SONIC LIMIT OF A HEAT PIPE: RESPONSE TO DIAMETER AND TEMPERATURE

Question
A model water heat pipe has a circular vapour core of diameter D = 2 mm. The vapour at the closed evaporator end is saturated at T_r = 300 K. Predict the sign and size of the change in the sonic limit Q_s when, one at a time,
(a) D becomes 1 mm;
(b) the closed-end temperature becomes 310 K;
(c) the closed-end temperature becomes 290 K.

Data: molecular mass 18.015 amu; assumed saturation pressure p_r = 3500 Pa at T_r, latent heat h_fg = 2400 J/g and heat capacity ratio γ = 1.33. The last two stay constant.

Solution

1. The limit
Premises: steady one-dimensional flow of an ideal gas, constant core area A_v, no wall friction, vapour entering without axial velocity, and constant stagnation temperature T₀. Subscript 0 marks the closed end, where the velocity u is zero. R is the specific gas constant, and G = ρu is the mass flux.

Momentum: p + Gu = p₀
Energy: T = T₀ − (γ − 1)u²/(2γR)
Gas law: p = GRT/u

Eliminating p and T gives

G = p₀u / [RT₀ + (γ + 1)u²/(2γ)].

Evaporation raises G along the evaporator. Setting dG/du = 0 gives the maximum at u² = 2γRT₀/(γ + 1). There T = 2T₀/(γ + 1), so u² = γRT: the exit flow is sonic. With p₀ = ρ₀RT₀ and Q_s = A_v h_fg G_max,

Q_s = A_v ρ₀ h_fg √[γRT₀/(2(γ + 1))].

For the original pipe, ρ₀ = 25.3 g/m³ and Q_s = 37.9 W.

2. Prediction by reasoning
(a) The closed-end state is unchanged, so Q_s follows the area, which scales as D². Halving D cuts Q_s to one quarter.

(b), (c) Temperature acts through both ρ₀ and the square root. Since ρ₀ = p₀/(RT₀), Q_s varies as p₀/√T₀. With the liquid volume set to zero, the Clausius–Clapeyron equation is dp₀/dT₀ = h_fg p₀/(RT₀²). Hence

d ln Q_s / d ln T₀ = h_fg/(RT₀) − 1/2.

At T_r this equals 16.8. It is positive, so heating raises the limit and cooling lowers it. Holding d ln Q_s/dT₀ at its value at T_r gives estimated factors of 1.75 for (b) and 0.571 for (c).

3. Calculation
(a) Q_s = 9.47 W, a change of −75 %.

For (b) and (c), integrating the Clausius–Clapeyron equation gives

Q_s(T₀)/Q_s(T_r) = √(T_r/T₀) · exp[(h_fg/R)(1/T_r − 1/T₀)].

(b) The factor is 1.72, so Q_s = 65.2 W, a change of 72.1 %.

(c) The factor is 0.559, so Q_s = 21.2 W, a change of −44.1 %.

Both factors lie below their estimates because d ln Q_s/dT₀ decreases with temperature over this interval: the gain on heating slows, and the loss on cooling steepens.

The closed-end temperature T₀ is varied for core diameters of 2 mm and 1 mm, with h_fg, γ and the saturation pressure p_r at T_r held fixed. For the wider core, the integrated result touches the constant-slope estimate at T_r and lies below it on either side. The narrower core gives one quarter of the limit at every temperature.

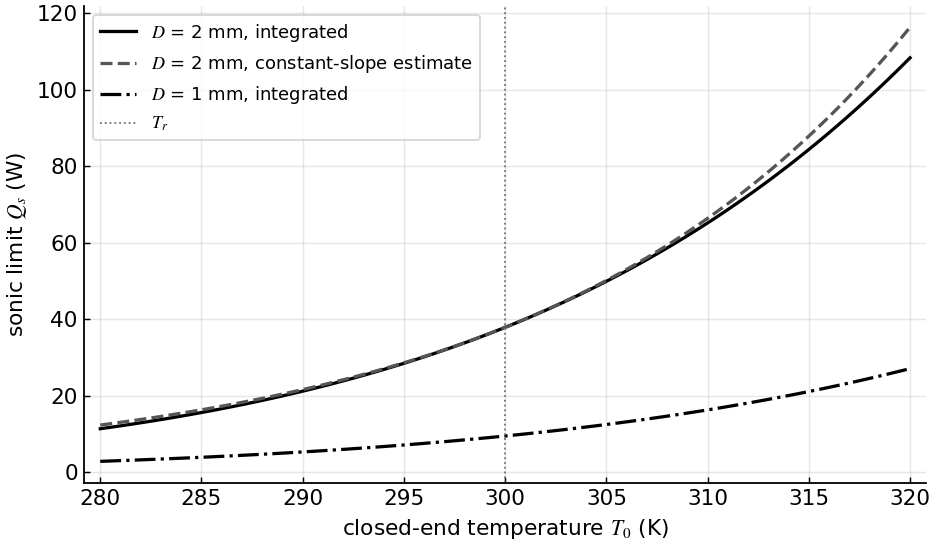

Answer: (a) falls to 9.47 W; (b) rises to 65.2 W; (c) falls to 21.2 W. These values belong to the model with the assumed fluid data.